# Equilibrium aspect ratio of a strained oblate precipitate

I want the shape of an oxide platelet in silicon when elastic strain and interface energy compete at fixed volume. I model the platelet as an oblate spheroid with semi-axes $a$, $a$ and $c$, where $c$ lies along the short axis and $c\ll a$. The sphere of equal volume has radius $R$.

The result I derive in two ways is

$$\frac{c}{a}=\left(\frac{s}{q\,w\,R}\right)^{3/5},\qquad \frac{c}{a}\ll 1 .$$

## Conventions

- $s$ is the interface energy per area, in J/m².
- $w$ is an elastic energy density set by the misfit, in J/m³.
- $q$ is a dimensionless factor. The strain energy per precipitate volume is $q\,w\,c/a$, and it includes the energy stored in the surrounding silicon.
- $\beta=c/a$ is the aspect ratio.
- $\ell=s/(qw)$ is a length. With it the result reads $\beta=(\ell/R)^{3/5}$.

The volume is

$$V=\frac{4\pi}{3}a^2c=\frac{4\pi}{3}R^3,$$

so $a^2c=R^3$. Writing $c=\beta a$ gives $a^3\beta=R^3$, and therefore

$$a=R\,\beta^{-1/3},\qquad c=R\,\beta^{2/3}.$$

For a thin spheroid I count the interface as two flat discs of radius $a$. Its energy is $2\pi a^2s$.

## Route A: minimise the energy at fixed volume

### Reduce to one variable

The shape-dependent energy is the sum of strain and interface terms:

$$F=V\,q\,w\,\frac{c}{a}+2\pi a^2s .$$

I eliminate $a$ and $c$ in favour of $\beta$ and $R$:

$$F(\beta)=\frac{4\pi}{3}R^3qw\,\beta+2\pi sR^2\beta^{-2/3}.$$

The first term grows with $\beta$, so strain favours a flatter plate. The second term falls with $\beta$, so the interface favours a more compact one.

### Find the stationary point

At fixed $R$, the derivative is

$$\frac{dF}{d\beta}=\frac{4\pi}{3}R^3qw-\frac{4\pi}{3}sR^2\beta^{-5/3}.$$

The two prefactors $4\pi/3$ have different origins. The first comes from the volume of the spheroid, and the second from the product $2\pi\times 2/3$. They cancel when I set the derivative to zero:

$$R\,qw=s\,\beta^{-5/3}\quad\Longrightarrow\quad \beta^{5/3}=\frac{s}{qwR}.$$

Raising both sides to the power $3/5$ gives

$$\boxed{\;\beta_*=\left(\frac{s}{qwR}\right)^{3/5}\;}$$

### Show that it is the minimum

I put $x=\ln(\beta/\beta_*)$. Both terms of $F$ become exponentials in $x$, one proportional to $e^{x}$ and the other to $e^{-2x/3}$, with positive coefficients. Each has a positive second derivative, so $F$ is strictly convex in $x$. A strictly convex function has at most one stationary point, and that point is its global minimum. Hence $\beta_*$ minimises the two-term energy over all $\beta>0$. I apply it where the thin-plate premises hold.

### Energy shares at the minimum

Multiplying the stationarity condition by $\beta$ gives

$$\frac{4\pi}{3}R^3qw\,\beta_*=\frac23\left(2\pi sR^2\beta_*^{-2/3}\right).$$

The strain energy is two thirds of the interface energy. Of the total $F_*=F(\beta_*)$, strain therefore holds $2/5$ and the interface holds $3/5$. I can write the whole energy curve as

$$\frac{F}{F_*}=\frac25e^{x}+\frac35e^{-2x/3}.$$

Its first derivative at $x=0$ is $2/5-2/5=0$. Its second derivative there is $2/5+4/15=2/3$.

Energy in units of $F_*$ is plotted against $\beta/\beta_*$ for the total and its strain and interface parts, with $R$, $s$ and $qw$ held fixed. The total is lowest at $\beta=\beta_*$, where the rise of the strain part balances the fall of the interface part. The two parts are equal only at a larger aspect ratio, so the minimum doesn't lie where their curves cross.

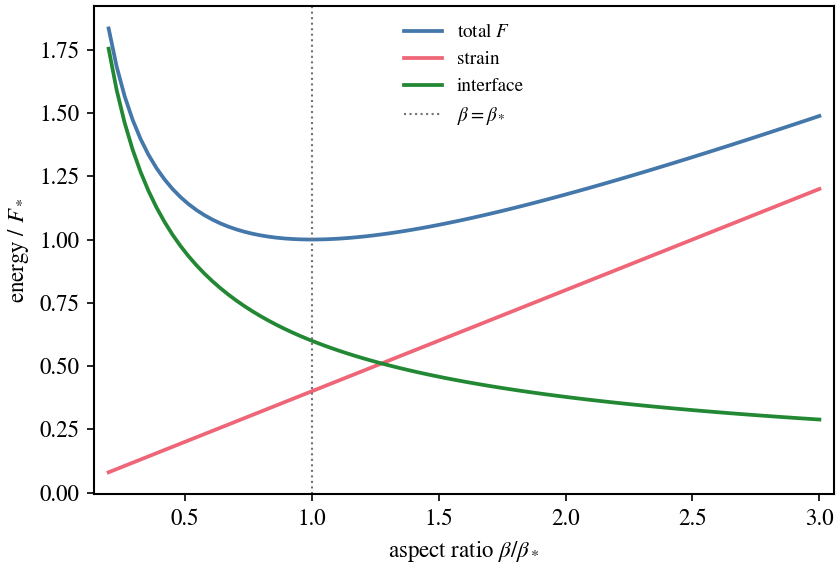

## Route B: balance the forces at the rim

Here I don't start from the strain law, and I don't minimise a total energy. I treat the platelet as a wedge that holds open a thin circular slot in the silicon. I then ask when the rim has no tendency to move.

### The wedge model

The host is an infinite, homogeneous, isotropic, linearly elastic body with Young's modulus $E$ and Poisson ratio $\nu$. There is no remote load.

The platelet has local thickness $2c\sqrt{1-r^2/a^2}$ at distance $r$ from its axis. Silicon removed from the slot provides a fraction $1-e$ of this thickness. The remaining fraction $e$ has to be opened elastically. Each face of the slot is thus displaced by

$$u(r)=e\,c\,\sqrt{1-\frac{r^2}{a^2}} .$$

I take the platelet as rigid and let it transmit normal pressure without shear traction. Because $c\ll a$, I apply the load on the mid-plane, as for a flat crack.

### Pressure in the slot

Sneddon's solution for a penny-shaped crack of radius $a$, loaded by a uniform internal pressure $p$, gives the displacement of each face as

$$u(r)=\frac{4(1-\nu^2)p}{\pi E}\sqrt{a^2-r^2},\qquad r<a,$$

and the normal stress on the crack plane outside the rim as

$$\sigma(r)=\frac{2p}{\pi}\left[\frac{a}{\sqrt{r^2-a^2}}-\arcsin\frac{a}{r}\right],\qquad r>a .$$

As a check on the prefactor of $\sigma$, I integrate the stress over the plane outside the crack. With $r=a/\sin\theta$,

$$\int_a^\infty\sigma\,2\pi r\,dr=4pa^2\int_0^{\pi/2}\frac{\sin\theta-\theta\cos\theta}{\sin^3\theta}\,d\theta=4pa^2\cdot\frac{\pi}{4}=\pi a^2p .$$

The tension outside balances the thrust of the pressure on the disc, as equilibrium of the half-space requires.

The displacement imposed by the platelet has the same elliptical profile as Sneddon's. The platelet therefore exerts a uniform pressure. Matching the two at $r=0$ gives

$$e\,c=\frac{4(1-\nu^2)pa}{\pi E}\quad\Longrightarrow\quad p=\frac{\pi E\,e}{4(1-\nu^2)}\,\frac{c}{a}.$$

### Energy released when the rim advances

I compare a slot of radius $a+\delta$ with one of radius $a$, where $\delta\ll a$. The platelet volume $V$ and the fraction $e$ stay fixed, so the elastically opened volume $eV$ is fixed too. To go back from the larger slot to the smaller one, I pull the faces of the outer ring together. The work I do per area of ring is the energy that the silicon would release when the rim advances. I call it $G$.

Let $\xi$ be the distance into the ring from its inner edge, with $0<\xi<\delta$. Near the rim the leading terms are

$$\sigma\simeq\frac{2p}{\pi}\sqrt{\frac{a}{2\xi}},\qquad u\simeq\frac{4(1-\nu^2)p}{\pi E}\sqrt{2a(\delta-\xi)} .$$

The closing traction rises linearly to $\sigma$ while the two faces approach by $2u$. The work per area is $\frac12\sigma\cdot2u=\sigma u$. Averaging over the ring width,

$$G=\lim_{\delta\to0}\frac1\delta\int_0^\delta\sigma u\,d\xi
=\frac{8(1-\nu^2)p^2a}{\pi^2E}\lim_{\delta\to0}\frac1\delta\int_0^\delta\sqrt{\frac{\delta-\xi}{\xi}}\,d\xi .$$

The integral equals $\pi\delta/2$, so

$$G=\frac{4(1-\nu^2)p^2a}{\pi E}.$$

Two contributions drop out of this limit:

- The bounded parts of the traction act on an opening of order $\delta^{1/2}$. Their work per ring length is of order $\delta^{3/2}$, and after division by $\delta$ it vanishes.
- The pressure on the inner disc works against a volume change equal to the volume of the ring opening. Per ring length this is again of order $\delta^{3/2}$, and it vanishes in the same way.

Using the matching condition for $ec$, I can write $G$ more compactly:

$$G=p\,e\,c=\frac{\pi E\,e^2}{4(1-\nu^2)}\,\frac{c^2}{a}.$$

### Rim balance

When the platelet spreads over an extra area $\delta A$, it creates interface on both faces. This costs $2s\,\delta A$. The silicon releases $G\,\delta A$. The rim is in balance when

$$G=2s .$$

Inserting $G$ gives

$$\frac{c^2}{a}=\frac{8(1-\nu^2)s}{\pi E\,e^2}.$$

### Identify $q$ and $w$

To compare with the stated result I need the strain energy of this wedge. Opening the slot from zero to its full volume $eV$ raises the pressure linearly from zero to $p$. The stored energy is $\frac12p\,eV$. Per platelet volume it is

$$\frac12p\,e=\frac{\pi E\,e^2}{8(1-\nu^2)}\,\frac ca .$$

This has the form $qw\,c/a$, with

$$w=\frac{E\,e^2}{2(1-\nu^2)},\qquad q=\frac{\pi}{4}.$$

The split between $q$ and $w$ is a convention, since the shape depends on their product. In these terms $G=2qw\,c^2/a$, and the rim balance becomes

$$\frac{c^2}{a}=\frac{s}{qw}=\ell .$$

The fixed volume supplies the second relation, $a^2c=R^3$. With $c=R\beta^{2/3}$ and $a=R\beta^{-1/3}$,

$$\frac{c^2}{a}=R\,\beta^{4/3+1/3}=R\,\beta^{5/3}=\frac{s}{qw},$$

and I recover

$$\boxed{\;\frac ca=\left(\frac{s}{qwR}\right)^{3/5}\;}$$

### Stability of the rim

At fixed volume $c=R^3/a^2$, so

$$G=\frac{2qwR^6}{a^5}.$$

A platelet narrower than the equilibrium one has $G>2s$ and spreads. A wider one has $G<2s$ and contracts. Both displacements lead back to the balance point, in agreement with the minimum of Route A.

### Cross-check of $G$

The elastic energy also follows from the opened volume $V_o=eV$. From the face displacement,

$$V_o=\frac{16(1-\nu^2)pa^3}{3E},\qquad U=\frac12pV_o=\frac{3E\,V_o^2}{32(1-\nu^2)a^3}.$$

Differentiating at fixed $V_o$ and dividing by the rate of area growth, $2\pi a$, gives

$$-\frac{1}{2\pi a}\frac{\partial U}{\partial a}=\frac{9E\,V_o^2}{64\pi(1-\nu^2)a^5}=\frac{4(1-\nu^2)p^2a}{\pi E}.$$

This equals the $G$ that I found from the stress and opening at the rim.

## What each route assumes

Both routes share these premises:

- The precipitate is a thin oblate spheroid, $c\ll a$, and stays one while its shape changes.
- Its volume is fixed during the shape change.
- The interface energy is $2\pi a^2s$, with the same $s$ on both faces and no separate energy for the rim.
- The parameters $s$, $q$ and $w$ don't depend on $a$ or $c$.
- Matter can move between face and rim for long enough to reach equilibrium.

Route A adds one premise, the strain law $qw\,c/a$. It needs no stress field and no elastic constants. Any mechanism that yields this law with positive $qw$ leads to the same aspect ratio. An extra energy proportional to $V$ but independent of shape, such as a chemical driving force, is constant during the minimisation and leaves $\beta_*$ unchanged.

Route B replaces that premise by a mechanical model:

- The silicon is infinite, homogeneous, isotropic and linearly elastic.
- The platelet is rigid, and it loads the slot by normal pressure without shear.
- The elastically opened fraction $e$ of the thickness is the same everywhere and doesn't change as the platelet spreads.
- The rim moves reversibly, so the released elastic energy is balanced by interface energy alone.

From these premises Route B derives the strain law and fixes $q=\pi/4$ for the stated choice of $w$. Any positive product $qw$ can be represented by a suitable $Ee^2/(1-\nu^2)$, so the wedge model covers the full range of the formula.

The thinness condition can be put in terms of size. Since $\beta_*=(\ell/R)^{3/5}$, the condition $\beta_*\ll1$ requires $R\gg\ell$.

## A large platelet after a long anneal

I now take a model platelet with equivalent radius $R=$ 100 nm after a long anneal at 850 °C. I suppose that the anneal has lasted long enough for the shape to equilibrate at this volume.

I use the wedge model with these assumed parameters, meant to apply at the anneal temperature:

- interface energy $s=$ 0.4 J/m²
- Young's modulus $E=$ 150 GPa
- Poisson ratio $\nu=$ 0.25
- elastically opened fraction $e=$ 0.1

They give $w=$ 8.00 × 10⁸ J/m³ and $qw=$ 6.28 × 10⁸ J/m³. The length $\ell=s/(qw)$ is 0.637 nm. The aspect ratio follows as

$c/a=$ 0.0481.

The semi-axes are $a=$ 275 nm and $c=$ 13.2 nm, so the full plate is 550 nm wide and 26.5 nm thick at its centre. The pressure on the slot faces is 0.605 GPa. These numbers belong to the model and its assumed parameters.

### Dependence on size

From $\beta_*=(\ell/R)^{3/5}$ the semi-axes are

$$a=R^{6/5}\ell^{-1/5},\qquad c=R^{3/5}\ell^{2/5}.$$

A larger equilibrium platelet is flatter, although both of its semi-axes are longer. With the same assumed parameters I find:

| $R$ (nm) | $c/a$ | $a$ (nm) | $c$ (nm) |
|---|---|---|---|
| 50 | 0.0729 | 120 | 8.73 |
| 100 | 0.0481 | 275 | 13.2 |
| 200 | 0.0317 | 632 | 20.1 |

### Dependence on the assumed parameters

Taking the logarithm of the result gives

$$d\ln\beta_*=\frac35\left(d\ln s-d\ln(qw)-d\ln R\right).$$

Doubling $s$ multiplies the aspect ratio by $2^{3/5}=$ 1.52. Since $w\propto e^2$, doubling $e$ multiplies it by $2^{-6/5}=$ 0.435.

### Check on the two-disc area

The full surface area of an oblate spheroid is

$$A=2\pi a^2\left[1+\frac{\beta^2}{\varepsilon}\,\mathrm{artanh}\,\varepsilon\right],\qquad \varepsilon=\sqrt{1-\beta^2}.$$

I keep the strain law and replace $2\pi a^2$ by this $A$. Numerical minimisation then gives $c/a=$ 0.0477, which is lower than the two-disc value by 0.82 percent. This tests the area premise for the model platelet, with the strain law held fixed.

### Thermal spread of the shape

The temperature enters the formula through the parameter values. It also sets the spread of the shape about its minimum. From the second derivative found in Route A,

$$F\simeq F_*\left(1+\frac{x^2}{3}\right),\qquad x=\ln\frac{\beta}{\beta_*}.$$

I treat $x$ as a single classical coordinate with Boltzmann weight $\exp(-F/k_BT)$ per interval $dx$. The weight is Gaussian in this quadratic approximation, with variance

$$\langle x^2\rangle=\frac{3k_BT}{2F_*}.$$

For the model platelet $F_*=$ 3.17 × 10⁻¹³ J. At the anneal temperature the root-mean-square value of $x$ is 2.7 × 10⁻⁴, which is below one thousandth. Within this one-coordinate model, the thermal spread in aspect ratio is smaller than the shift from the two-disc area.